Half-kTC noise of barrier-limited charge transfer

When the transfer gate of a pixel opens and a potential barrier remains at the edge of the photodiode, electrons leave by thermal emission over that barrier. Each electron that leaves raises the barrier for those that stay. This page derives the mean and the variance of the residue, the number of electrons still in the photodiode a time t after the gate opens. In the linear-noise limit the variance forgets its initial value and approaches CkT/(2q²), half of the kTC value.

1. Notation and premises

Here q > 0 is the elementary charge, k is Boltzmann's constant, T is the temperature and C is the capacitance of the photodiode. Energies are electron energies. The gate opens at t = 0.

The residue n is a random integer, and ⟨…⟩ is the average over repeated transfers. The mean is m = ⟨n⟩, the deviation is δ = n − m, and the variance is V = ⟨δ²⟩. Thus V is measured in electrons squared and is not a voltage; the charge variance is q²V. The initial values are m₀ and V₀. The covariance of two quantities is Cov(x, y) = ⟨xy⟩ − ⟨x⟩⟨y⟩. We define the thermal number

n_T = CkT/q²,   (1)

which is the number of electrons that changes the photodiode voltage by kT/q.

P1. The photodiode is a single node of constant capacitance. Its electrons return to equilibrium among themselves at temperature T between emissions, so n specifies its state. Its free energy, with μ₀ a constant, is

G(n) = μ₀n + (1/2)q²n²/C.   (2)

P2. For t ≥ 0 the top of the edge barrier stays at a fixed energy E_top. The barrier height E(n) is measured from the electrochemical potential of the photodiode electrons to E_top, and it is large compared with kT. Electrons leave one at a time, with probability λ(n)dt in an interval dt, whatever happened earlier. The rate has the activated form

λ(n) = ν exp[−E(n)/kT],   (3)

with a constant prefactor ν.

P3. The floating diffusion collects every emitted electron and returns none. No charge is generated in the photodiode during the transfer.

P4. The photodiode does not run empty. The probability of reaching n = 0 is set to zero over the times considered, which requires m ≫ √V.

P5. The linear-noise limit applies. This means that n_T ≫ 1, that δ is at most of order √n_T (its j-th moment is at most of order n_T^(j/2)), and that we keep the leading order for large n_T.

2. The emission rate

The electrochemical potential of the n-th electron is the free energy that the photodiode loses when this electron is removed. From (2),

μ(n) = G(n) − G(n − 1) = μ₀ + (q²/C)(n − 1/2).

The barrier height E(n) = E_top − μ(n) is therefore linear in n, and we use the same linear function at non-integer arguments. Writing E₀ = E(m₀),

E(n) = E₀ − (q²/C)(n − m₀).   (4)

Each lost electron raises the barrier by q²/C. Inserting (4) in (3) and using (1) gives

λ(n) = λ₀ exp[(n − m₀)/n_T],   λ₀ = ν exp(−E₀/kT).   (5)

The rate falls by a factor e for every n_T electrons lost.

3. Equations for the mean and the variance

Let P(n) be the probability that the residue is n at time t. By P2 and P3, the state n is entered by an emission from n + 1 and left by an emission to n − 1. The master equation is

dP(n)/dt = λ(n + 1)P(n + 1) − λ(n)P(n).   (6)

Multiply (6) by a function f(n) and sum over n. In the first sum, shift the index down by one; by P4 this leaves no boundary term. The result is

d⟨f⟩/dt = ⟨λ(n)[f(n − 1) − f(n)]⟩.   (7)

For f = n the square bracket equals −1, so

dm/dt = −⟨λ⟩.   (8)

For f = n² it equals 1 − 2n, so d⟨n²⟩/dt = ⟨λ⟩ − 2⟨nλ⟩. Since V = ⟨n²⟩ − m², we subtract d(m²)/dt = −2⟨λ⟩m and obtain

dV/dt = ⟨λ⟩ − 2·Cov(n, λ).   (9)

The first term is the shot noise of emission: an event of probability λ dt adds a variance λ dt, to first order in dt. The second term is a feedback. Because λ increases with n, a photodiode holding more electrons than the mean empties faster, and one holding fewer empties more slowly. The covariance is thus positive and narrows the distribution.

4. The linear-noise limit

Equations (8) and (9) contain averages of an exponential, so they do not yet form a closed pair. Expand (5) about the mean:

λ(n) = λ(m)[1 + δ/n_T + δ²/(2n_T²) + …].   (10)

Using ⟨δ⟩ = 0 and Cov(n, λ) = ⟨δλ⟩, we find

⟨λ⟩ = λ(m)[1 + V/(2n_T²) + …],

Cov(n, λ) = λ(m)[V/n_T + ⟨δ³⟩/(2n_T²) + …].

By P5, the second term in the first bracket is at most of order 1/n_T, and the second term in the second bracket is at most of order 1/√n_T. Both vanish for large n_T, while V/n_T can stay of order one. Dropping them and the higher terms gives the linear-noise equations

dm/dt = −λ(m),   (11)

dV/dt = λ(m) − 2λ(m)V/n_T.   (12)

Equation (11) does not contain V, so we solve it first and insert its solution in (12).

5. The mean residue

Define y = exp[(m₀ − m)/n_T]. It starts at y = 1, and by (5) the rate at the mean is λ(m) = λ₀/y. The chain rule and (11) give

dy/dt = −(y/n_T) dm/dt = yλ(m)/n_T = λ₀/n_T.

The right side is constant, so y grows linearly in time. We introduce the time constant τ and the factor a = 1/y:

τ = n_T/λ₀,   y = 1 + t/τ,   a = 1/(1 + t/τ).   (13)

Solving the definition of y for m yields

m(t) = m₀ − n_T ln(1 + t/τ),   λ(m) = λ₀a = n_T a/τ.   (14)

The mean residue falls logarithmically, and a is the fraction of the initial emission rate that remains at time t.

The same factor measures the memory of the initial charge. Start the same photodiode with z more electrons. By (5) the initial rate is multiplied by exp(z/n_T), so the mean becomes

m₀ + z − n_T ln[1 + (t/τ) exp(z/n_T)].

Its derivative with respect to z at z = 0 is 1 − (t/τ)/(1 + t/τ) = a. A small initial excess therefore survives to time t multiplied by a.

6. The variance

With λ(m) = n_T/(τy), equation (12) becomes

dV/dt + (2/τ)V/y = n_T/(τy).   (15)

This equation is linear in V. Since dy/dt = 1/τ, we have d(y²V)/dt = y²[dV/dt + (2/τ)V/y], so y² is an integrating factor. Multiplying (15) by y² gives

d(y²V)/dt = n_T y/τ = (n_T/2) d(y²)/dt.

Integrate from t = 0, where y = 1 and V = V₀:

y²V − V₀ = (n_T/2)(y² − 1).

Dividing by y² and using (1) and (13), we reach the result:

V(t) = [CkT/(2q²)](1 − a²) + V₀a²,   a = 1/(1 + t/τ).   (16)

The term V₀a² is the initial variance, reduced by the square of the memory factor. The other term is the accumulated shot noise. To see this, note that an interval ds at time s adds a variance λ₀a(s)ds, and that a deviation made at s shrinks by a(t)/a(s) before time t. The sum of these contributions is

∫₀ᵗ λ₀a(s)[a(t)/a(s)]² ds = λ₀a(t)²[t + t²/(2τ)] = (n_T/2)[1 − a(t)²],

which is the first term of (16).

Equation (16) is a weighted average of V₀ and n_T/2, with weights a² and 1 − a². The variance thus moves monotonically from the first value toward the second. If it starts at most of order n_T it stays so, in agreement with P5.

7. Short times, long times and the range of validity

Let Δ = m₀ − m be the mean number of electrons transferred. By (14), a = exp(−Δ/n_T), and (16) can be written

V = n_T/2 + (V₀ − n_T/2) exp(−2Δ/n_T).   (17)

The prefactor ν and the barrier E₀ have dropped out of this form. They set how long it takes to transfer Δ electrons, but not the variance at a given Δ.

For a sharply defined initial charge (V₀ = 0) and Δ ≪ n_T, expanding the exponential gives V ≈ Δ. The variance equals the mean count, as for Poisson emission at a constant rate.

For t ≫ τ the factor a tends to zero, and

V → CkT/(2q²),   q²V → kTC/2.   (18)

The corresponding variance of the photodiode voltage, q²V/C², tends to (1/2)kT/C. These limits do not depend on ν, E₀, m₀ or V₀.

By (16), the relative distance of V from its limit is a²|(2/n_T)V₀ − 1|. If this starts above a chosen tolerance η, it falls to η at the time

t_η = τ[√(|(2/n_T)V₀ − 1|/η) − 1].   (19)

Premise P4 bounds the time from above. The mean (14) would reach zero at

t_e = τ[exp(m₀/n_T) − 1],   (20)

so the result applies before t_e, while m ≫ √V still holds. The long-time limit (18) therefore describes a plateau that begins near t_η and requires the residue to remain large compared with its own spread. Such a plateau exists when m₀ exceeds the charge n_T ln(1 + t_η/τ), lost in reaching it, by many times √(n_T/2).

8. Where the factor 1/2 comes from

To obtain the full kTC value from the same equations, replace P3 for this section by a reservoir of fixed electrochemical potential that sends electrons back over the barrier as a Poisson stream. The reservoir level and E_top are both fixed, so the arrival rate r is constant.

Arrivals add the term r⟨f(n + 1) − f(n)⟩ to (7). This adds r to dm/dt and 2rm + r to d⟨n²⟩/dt, and hence (2rm + r) − 2rm = r to dV/dt. The linear-noise equations become

dm/dt = r − λ(m),   dV/dt = r + λ(m) − 2λ(m)V/n_T.   (21)

In the stationary state the first equation gives λ(m) = r. The second then gives 2r = 2rV/n_T, so V = n_T and q²V = kTC. This agrees with the Boltzmann distribution, which for the quadratic free energy (2) is a Gaussian in n of variance CkT/q².

In both cases the feedback removes variance at the rate 2λV/n_T. In equilibrium two streams, one outgoing and one incoming, supply variance at the total rate 2λ. In one-way transfer a single stream supplies it at the rate λ, so the balance lies at half the variance. The slowing of the emission does not move this balance, because supply and removal are both proportional to λ.

9. Noise of the transferred charge

Under P3 the floating diffusion receives M = n(0) − n(t) electrons, with mean Δ. The variance of M is V₀ + V − 2·K, where K = Cov(n(0), n(t)).

To find K, apply (8) to the transfers that share one value of n(0), multiply by n(0) − m₀, and average over n(0). This gives dK/dt = −Cov(n(0), λ). Keeping the linear term of (10),

dK/dt = −λ(m)K/n_T = −aK/τ.

Since da/dt = −a²/τ and K starts at V₀, the solution is K = V₀a. With (16),

Var(M) = V₀(1 − a)² + (n_T/2)(1 − a²).   (22)

For t ≫ τ the factor a tends to zero, and Var(M) tends to V₀ + n_T/2.

10. A check that does not use the linearisation

The structure of (16) can be recovered from P1 to P4 without the expansion (10). Define the random variable u = exp[(m₀ − n)/n_T] and the constant b = exp(1/n_T). Then λ(n) = λ₀/u, and one emission multiplies u by b. Setting f = u and f = u² in (7) gives two closed equations:

d⟨u⟩/dt = λ₀(b − 1),   d⟨u²⟩/dt = λ₀(b² − 1)⟨u⟩.   (23)

The variance of u therefore obeys

d Var(u)/dt = λ₀[(b² − 1) − 2(b − 1)]⟨u⟩ = λ₀(b − 1)²⟨u⟩ = [(b − 1)/2] d(⟨u⟩²)/dt.

Integrate this and divide by ⟨u⟩². With ρ = Var(u)/⟨u⟩², and the subscript 0 marking initial values,

ρ = [(b − 1)/2](1 − A²) + ρ₀A²,   A = 1/[1 + λ₀(b − 1)t/⟨u⟩₀].   (24)

Now impose P5. Then u ≈ y(1 − δ/n_T), so n_T²ρ reduces to V and ⟨u⟩₀ tends to 1. Also n_T(b − 1) tends to 1, so A tends to a. Equation (24) multiplied by n_T² thus reduces to (16), including the factor 1/2.

11. Numerical illustration

Take a model photodiode with C = 0.5 fF at T = 300 K. For its residual edge barrier we assume an initial height E₀ = 0.30 eV and a prefactor ν = 10¹⁵ s⁻¹. We also assume a Poisson-distributed initial charge of mean m₀ = 500 electrons, so that V₀ = m₀. The times and residues below are properties of this model.

Equation (1) gives n_T = 80.7, and each lost electron raises the barrier by 0.320 meV. The full kTC noise is √n_T = 8.98 electrons rms. The half-kTC limit (18) is √(n_T/2) = 6.35 electrons rms, or 2.04 mV rms on the photodiode.

The initial barrier is 11.6 kT. Equation (5) gives λ₀ = 9.12 × 10⁹ s⁻¹, and (13) gives τ = 8.84 ns. The table follows from (14) and (16), with m and √V in electrons. Its last column shows a start with the same mean and V₀ = 0.

t (ns) | a | m | √V for V₀ = m₀ | √V for V₀ = 0
0 | 1 | 500 | 22.4 | 0
10 | 0.469 | 439 | 11.9 | 5.61
30 | 0.228 | 381 | 8.01 | 6.18
100 | 0.0812 | 297 | 6.59 | 6.33
1000 | 0.00876 | 118 | 6.35 | 6.35

The two starts approach the same noise from opposite sides. For the Poisson start and a tolerance η = 0.01, equation (19) gives t_η = 290 ns, while (20) gives t_e = 4340 ns. A transfer pulse of 1000 ns lies between these times. At its end the mean residue is 18.5 standard deviations above zero, as P4 requires. The term V/(2n_T²) dropped from the mean rate in section 4 is 3.8 percent at the start and 0.31 percent at the end.

The Poisson start and the sharp start are compared in the plot, which shows √V from (16) against time for m₀ = 500, n_T = 80.7 and τ = 8.84 ns. The noise of the Poisson start falls through the full kTC level of 8.98 electrons rms without settling there, while that of the sharp start rises from zero. Beyond t_η both lie on the half-kTC plateau of 6.35 electrons rms.

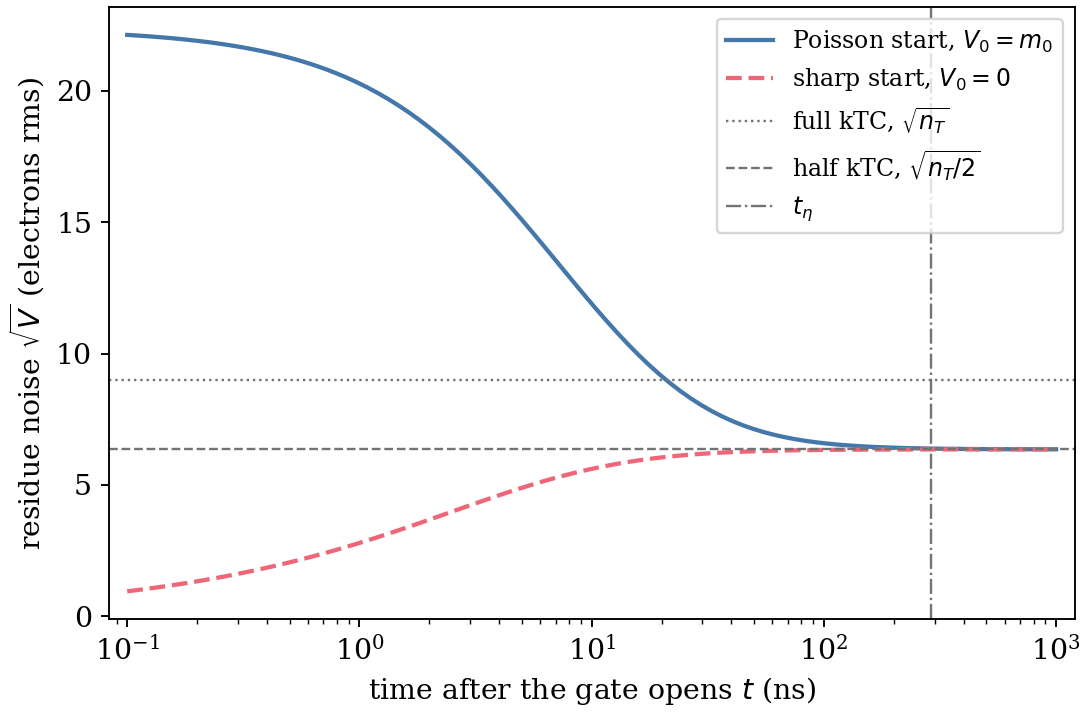

To evaluate (24), use the Poisson identity ⟨xⁿ⟩ = exp[m₀(x − 1)] with x = 1/b and x = 1/b². It gives

⟨u⟩₀ = exp[m₀(1/n_T + 1/b − 1)],   ρ₀ = exp[m₀(1 − 1/b)²] − 1.

At the end of the pulse n_T²ρ = 40.6, against V = 40.4 from (16); the two differ by 0.63 percent.

The pulse transfers 382 electrons on average, with a spread of 23.1 electrons rms from (22). It leaves a mean residue of 118 electrons with a noise of 6.35 electrons rms, whose variance is 0.500 times the kTC value.